Random dopants and metal-gate grains each give a threshold spread proportional to $1/\sqrt{LW}$, where $L$ and $W$ are gate length and width. Edge roughness departs from this area law because it acts through the threshold roll-off, which decays exponentially with $L$. In our analytic model, the curve for 1.2 nm roughness (Fig. 1b) stays within 5 % of the law from $L \approx 14$ nm to 22 nm, the longest gate plotted.

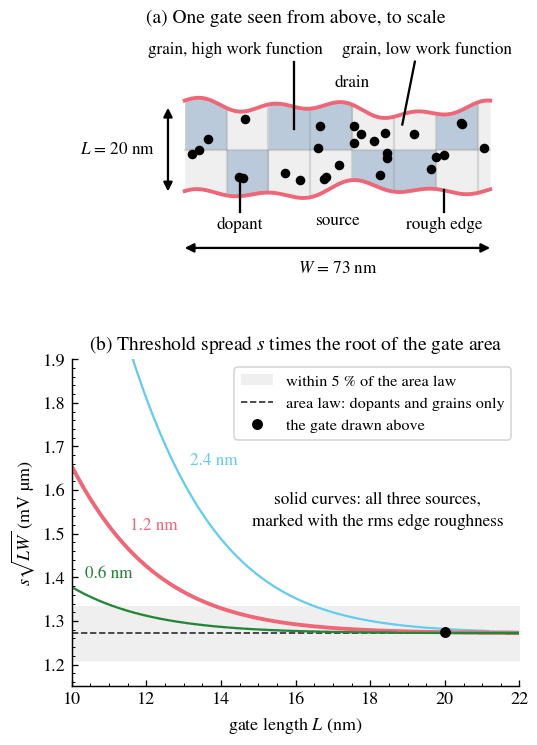

**Figure 1.** Threshold variability of a planar, silicon-like MOSFET. (a) Schematic gate with its three sources of variability. (b) Standard deviation $s$ of the threshold voltage, multiplied by $\sqrt{LW}$, at $W = 73$ nm. Colours distinguish the rms roughness of one gate edge.

At the upper edge of the grey band, roughness alone contributes $\sqrt{1.05^2-1} \approx 0.32$ of the combined dopant and grain spread; adding in quadrature turns this third into a 5 % correction. The green, red and blue curves cross that edge at nearly equal intervals in $L$, although the roughness doubles each time. Their spacing is the extra gate length that offsets a doubling of roughness. These limits are first-order estimates: the depletion depth (59 nm) exceeds every $L$ shown, making the dopant term rough.

Time and hardware: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
